# When a stretched planar isotropic sheet loses ellipticity

Dear colleague,

Suppose a flat sheet is stretched homogeneously in its plane. Your question, at which strain it first admits a localised band, has an answer in terms of the two principal stretches alone. I derive the criterion first, then apply it to a model of graphene under uniaxial tension.

## Premises and meaning

The deformation gradient $F$ is a real two-by-two matrix with $\det F>0$, and $W(F)$ is the elastic energy per unit reference area. I assume:

- $W$ is twice continuously differentiable.
- $W(QFR)=W(F)$ for all rotations $Q,R$. This expresses frame indifference and isotropy.

For vectors $a,b$, the matrix $a\otimes b$ has entries $a_ib_j$. The energy is called rank-one convex if $s\mapsto W(F+s\,a\otimes b)$ is convex wherever $\det(F+s\,a\otimes b)>0$. This determinant is affine in $s$, so the admissible $s$ form an interval. A twice differentiable function on an interval is convex exactly when its second derivative is nowhere negative. Every point of the interval is itself an admissible $F$, so rank-one convexity is equivalent to

$$Q_F(a,b)=\left.\frac{d^2}{ds^2}W(F+s\,a\otimes b)\right|_{s=0}\ge 0\quad\text{for all }F,a,b .$$

To see what this means mechanically, superpose a small wave $u=a\,f(b\cdot X-ct)$ on the deformed sheet, where $X$ is the reference position, $b$ a unit vector and $\rho_0$ the mass per reference area. The linearised equation of motion gives $\rho_0c^2a=N(b)\,a$, where $N(b)$ is the symmetric matrix defined by $a\cdot N(b)a=Q_F(a,b)$. Multiplying by $a$ gives $\rho_0c^2|a|^2=Q_F(a,b)$. A negative $Q_F$ therefore implies a negative eigenvalue of $N(b)$, an imaginary speed and a growing disturbance.

## Step 1: reduction to principal stretches

The singular value decomposition gives $F=Q\Lambda R$ with $\Lambda=\mathrm{diag}(\lambda_1,\lambda_2)$, $\lambda_i>0$ and $Q,R$ orthogonal. Since $\det F>0$, the determinants of $Q$ and $R$ are equal. If both are $-1$, put $D=\mathrm{diag}(1,-1)$ and replace $Q,R$ by $QD,DR$. The product is unchanged because $D\Lambda D=\Lambda$. So $Q$ and $R$ may be taken as rotations, and

$$W(F)=\Phi(\lambda_1,\lambda_2):=W(\mathrm{diag}(\lambda_1,\lambda_2)).$$

A quarter turn on both sides interchanges the stretches, so $\Phi$ is symmetric. Moreover,

$$W(F+s\,a\otimes b)=W(\Lambda+s\,(Q^Ta)\otimes(Rb)).$$

As $a,b$ run through all vectors, so do $Q^Ta,Rb$. It suffices to examine $F=\Lambda$. Subscripts on $\Phi$ denote derivatives with respect to the stretches.

## Step 2: the second variation

Take $\lambda_1>\lambda_2$ first, and let $G=\Lambda+sH$ have singular values $\sigma_1>\sigma_2$. From $\sigma_1^2+\sigma_2^2=\sum G_{ij}^2$ and $\sigma_1\sigma_2=\det G$,

$$(\sigma_1+\sigma_2)^2=(G_{11}+G_{22})^2+(G_{12}-G_{21})^2,$$
$$(\sigma_1-\sigma_2)^2=(G_{11}-G_{22})^2+(G_{12}+G_{21})^2 .$$

Taking square roots and expanding to second order in $s$,

$$\sigma_1\pm\sigma_2=\lambda_1\pm\lambda_2+s(H_{11}\pm H_{22})+s^2\frac{(H_{12}\mp H_{21})^2}{2(\lambda_1\pm\lambda_2)}+O(s^3).$$

Call the coefficients of $s^2$ here $u_+$ and $u_-$. Then $\sigma_1$ has second-order coefficient $(u_++u_-)/2$, and $\sigma_2$ has $(u_+-u_-)/2$. Insert these into the Taylor expansion of $\Phi$. Twice the coefficient of $s^2$ is the second derivative:

$$\Phi_{11}H_{11}^2+\Phi_{22}H_{22}^2+2\Phi_{12}H_{11}H_{22}+\frac p2(H_{12}-H_{21})^2+\frac q2(H_{12}+H_{21})^2,$$

$$p=\frac{\Phi_1+\Phi_2}{\lambda_1+\lambda_2},\qquad q=\frac{\Phi_1-\Phi_2}{\lambda_1-\lambda_2}.$$

With

$$A=\frac{p+q}2=\frac{\lambda_1\Phi_1-\lambda_2\Phi_2}{\lambda_1^2-\lambda_2^2},\qquad B=\frac{q-p}2,$$

the off-diagonal part is $A(H_{12}^2+H_{21}^2)+2BH_{12}H_{21}$.

## Step 3: insert a rank-one increment

For $H=a\otimes b$ one has $H_{11}H_{22}=H_{12}H_{21}=P$, where $P=a_1a_2b_1b_2$. Hence

$$Q_F=\Phi_{11}a_1^2b_1^2+\Phi_{22}a_2^2b_2^2+A(a_1^2b_2^2+a_2^2b_1^2)+2(\Phi_{12}+B)P. \tag{1}$$

**Necessary conditions.** The choices $a=b=(1,0)$, $a=b=(0,1)$ and $a=(1,0),\,b=(0,1)$ give

$$\Phi_{11}\ge0,\qquad\Phi_{22}\ge0,\qquad A\ge0 .$$

Now take $a=(t,1)$, $b=(\pm t,1)$ with $t>0$. Then $P=\pm t^2$ and

$$\frac{Q_F}{t^2}=\Phi_{11}t^2+\frac{\Phi_{22}}{t^2}+2\left[A\pm(\Phi_{12}+B)\right].$$

The first two terms equal $(\sqrt{\Phi_{11}}\,t-\sqrt{\Phi_{22}}/t)^2+2\sqrt{\Phi_{11}\Phi_{22}}$. The infimum of the square over $t>0$ is zero: it is reached at $t^4=\Phi_{22}/\Phi_{11}$ if both derivatives are positive, and approached as $t\to0$ or $t\to\infty$ if one of them vanishes. If both vanish, the square is zero for every $t$. Therefore

$$\sqrt{\Phi_{11}\Phi_{22}}+A\pm(\Phi_{12}+B)\ge0 .$$

Since $A+B=q$ and $A-B=p$, these are the two mixed inequalities

$$\sqrt{\Phi_{11}\Phi_{22}}+\Phi_{12}+q\ge0,\qquad \sqrt{\Phi_{11}\Phi_{22}}-\Phi_{12}+p\ge0 .$$

**Sufficiency.** Let all these inequalities hold. The inequality between arithmetic and geometric means bounds the first two terms of (1) below by $2\sqrt{\Phi_{11}\Phi_{22}}\,|P|$ and the third by $2|P|A$. Thus

$$Q_F\ge2|P|\left(\sqrt{\Phi_{11}\Phi_{22}}+A-|\Phi_{12}+B|\right)\ge0 .$$

## Step 4: equal stretches

The conditions are unchanged when the two labels are interchanged, so $\lambda_1<\lambda_2$ is covered too. For $\lambda_1=\lambda_2=\lambda$, let the stretches be $\lambda\pm\epsilon$. The difference $\Phi_1-\Phi_2$ vanishes at $\epsilon=0$ by symmetry, and its derivative there is $\Phi_{11}-2\Phi_{12}+\Phi_{22}=2(\Phi_{11}-\Phi_{12})$. Dividing by $\lambda_1-\lambda_2=2\epsilon$ gives $q\to\Phi_{11}-\Phi_{12}$. By the first premise the second variation is continuous in $F$, so (1) holds with this limit, and Step 3 applies to it unchanged.

## The result

Under the two premises, the energy is rank-one convex if and only if, for all $\lambda_1,\lambda_2>0$ with $\lambda_1\ne\lambda_2$,

$$\Phi_{11}\ge0,\qquad\Phi_{22}\ge0,\qquad\frac{\lambda_1\Phi_1-\lambda_2\Phi_2}{\lambda_1-\lambda_2}\ge0,$$

$$\sqrt{\Phi_{11}\Phi_{22}}+\Phi_{12}+\frac{\Phi_1-\Phi_2}{\lambda_1-\lambda_2}\ge0,$$

$$\sqrt{\Phi_{11}\Phi_{22}}-\Phi_{12}+\frac{\Phi_1+\Phi_2}{\lambda_1+\lambda_2}\ge0,$$

and, for $\lambda_1=\lambda_2=\lambda$,

$$\Phi_{11}\ge0,\qquad\Phi_{11}-\Phi_{12}+\frac{\Phi_1}{\lambda}\ge0 .$$

The third inequality is $A\ge0$ multiplied by the positive number $\lambda_1+\lambda_2$. These are the Knowles–Sternberg conditions in their non-strict form. The proof treats one $F$ at a time, so the same inequalities decide whether $Q_F\ge0$ in a single state of strain. That is the form you need for a loading path.

## Illustration: a graphene model in uniaxial tension

Treat graphene as a planar, homogeneous, isotropic sheet. Let $E=(F^TF-1)/2$, and keep the energy to third order in $E$. An isotropic energy depends on $E$ through $e=E_{11}+E_{22}$ and $g^2=(E_{11}-E_{22})^2+4E_{12}^2$. Its cubic terms are therefore combinations of $e^3$ and $eg^2$, which leaves two third-order constants:

$$W=\frac{C_{11}+C_{12}}4e^2+\frac{C_{11}-C_{12}}4g^2+\frac{C_{111}+3C_{112}}{24}e^3+\frac{C_{111}-C_{112}}8eg^2 .$$

Here $C_{11}=\partial^2W/\partial E_{11}^2$, $C_{112}=\partial^3W/\partial E_{11}^2\partial E_{22}$ and so on, all taken at $E=0$. I use these assumed constants, so the results below belong to the model:

- $C_{11}$ = 350 N/m and $C_{12}$ = 60 N/m
- $C_{111}$ = −2800 N/m and $C_{112}$ = −300 N/m

With principal strains $E_i=(\lambda_i^2-1)/2$ and $S_i=\partial W/\partial E_i$, the chain rule gives $\Phi_i=\lambda_iS_i$ and

$$S_1=C_{11}E_1+C_{12}E_2+\tfrac12C_{111}E_1^2+C_{112}\left(E_1E_2+\tfrac12E_2^2\right),$$
$$\Phi_{11}=S_1+\lambda_1^2(C_{11}+C_{111}E_1+C_{112}E_2),$$
$$\Phi_{12}=\lambda_1\lambda_2\left[C_{12}+C_{112}(E_1+E_2)\right].$$

Interchanging the labels gives $S_2$ and $\Phi_{22}$.

**The path.** Pull along axis 1 and leave the sides free, so that $S_2=0$. This is a quadratic equation for $E_2$. With $k=C_{11}+C_{112}E_1$ and $\eta=\tfrac12E_1\left[C_{12}+(C_{12}+C_{112}E_1)\right]$, its root that starts from the unstrained sheet is

$$E_2=-\frac{2\eta}{k+\sqrt{k^2-2\eta\,C_{111}}} .$$

Since $\Phi_2=0$, we have $p=\Phi_1/(\lambda_1+\lambda_2)$ and $q=\Phi_1/(\lambda_1-\lambda_2)$.

**Which inequality fails?** Setting the last mixed expression, $M=\sqrt{\Phi_{11}\Phi_{22}}-\Phi_{12}+p$, to zero gives a critical strain $E_1=E_c$ = 0.1325. I now check the interval $0<E_1\le E_c$.

- At its end $C_{12}+C_{112}E_1$ is still 20.2 N/m. It decreases with $E_1$, so it is positive throughout. Hence $E_2<0$, and with $C_{111},C_{112}<0$ both $\Phi_{12}$ and $\Phi_{22}=\lambda_2^2(C_{11}+C_{111}E_2+C_{112}E_1)$ are positive.
- The minimum of $S_1/E_1$ is 162 N/m. So $\Phi_1>0$, which makes $p$, $q$ and $A$ positive. The third and fourth inequalities hold strictly.
- $\Phi_{11}$ falls with $E_1$ throughout, at a rate of at least 1710 N/m per unit strain, and is still positive at $E_c$.
- $M$ also falls throughout, at a rate of at least 456 N/m per unit strain, and reaches zero at $E_c$.

In the unstrained state the equal-stretch conditions read $C_{11}\ge0$ and $C_{11}-C_{12}\ge0$, and both hold strictly. The last mixed inequality is thus the first to fail. The critical state is:

| Quantity | Value |
|---|---|
| $\lambda_1$ | 1.1248 |
| $\lambda_2$ | 0.9839 |
| $\Phi_1$, force per reference width | 24.1 N/m |
| $\Phi_{11}$ | 0.770 N/m |
| $\Phi_{22}$ | 344 N/m |
| $\Phi_{12}$ | 27.7 N/m |

**Orientation of the band.** Here $\Phi_{11}$, $\Phi_{22}$, $A$ and $\Phi_{12}+B=\sqrt{\Phi_{11}\Phi_{22}}+A$ are positive. So $Q_F=0$ with nonzero $a,b$ requires equality in both mean inequalities and $P<0$. Up to scale and reflection in the tensile axis,

$$a=(t,1),\qquad b=(-t,1),\qquad t=(\Phi_{22}/\Phi_{11})^{1/4}.$$

The normal $b$ of the incipient band, drawn on the undeformed sheet, is tilted from the tensile axis by $\arctan(1/t)$ = 12.3°. The displacement $a$ is tilted by the same angle to the other side.

**What your force curve shows.** On the path, $\Phi_2=0$ gives $d\lambda_2/d\lambda_1=-\Phi_{12}/\Phi_{22}$, so

$$\frac{d\Phi_1}{d\lambda_1}=\Phi_{11}-\frac{\Phi_{12}^2}{\Phi_{22}} .$$

At the critical state $\Phi_{11}\Phi_{22}=(\Phi_{12}-p)^2$, and the slope becomes $-p(2\Phi_{12}-p)/\Phi_{22}$. It is negative because $\Phi_{12}>p>0$ there. The force maximum comes earlier, at $\lambda_1$ = 1.1244, against 1.1248 for the loss of ellipticity. In this model, then, the peak of the force curve does not mark the onset of the band: the homogeneous sheet is still elliptic at the peak and loses ellipticity on the falling branch, through an oblique mode.

$\lambda_1$ varies over a narrow range around these two states in the plot, with the sides free and the constants held at $C_{11}$ = 350 N/m, $C_{12}$ = 60 N/m, $C_{111}$ = −2800 N/m and $C_{112}$ = −300 N/m. The falling curve $\Phi_{11}$ first meets $\Phi_{12}^2/\Phi_{22}$, where the force is greatest, and then the lower curve $(\Phi_{12}-p)^2/\Phi_{22}$, where ellipticity is lost. At this second crossing $\Phi_{11}$ itself is still positive.

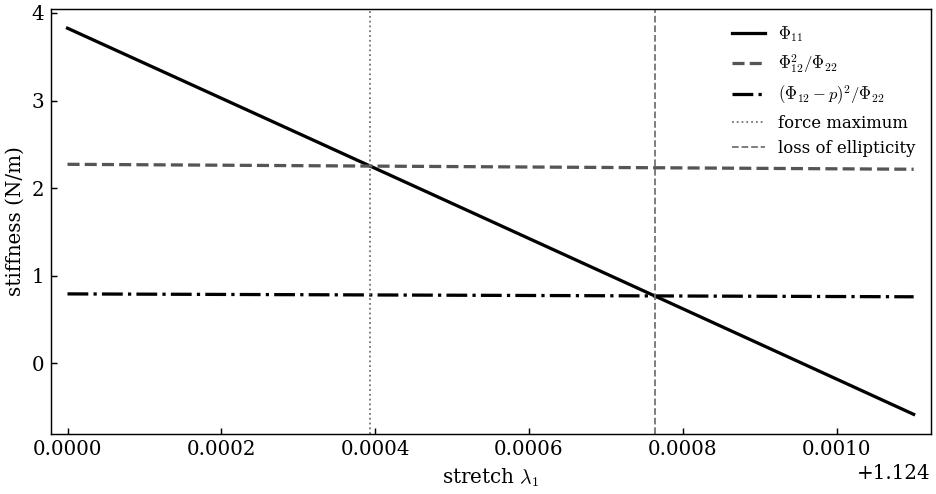

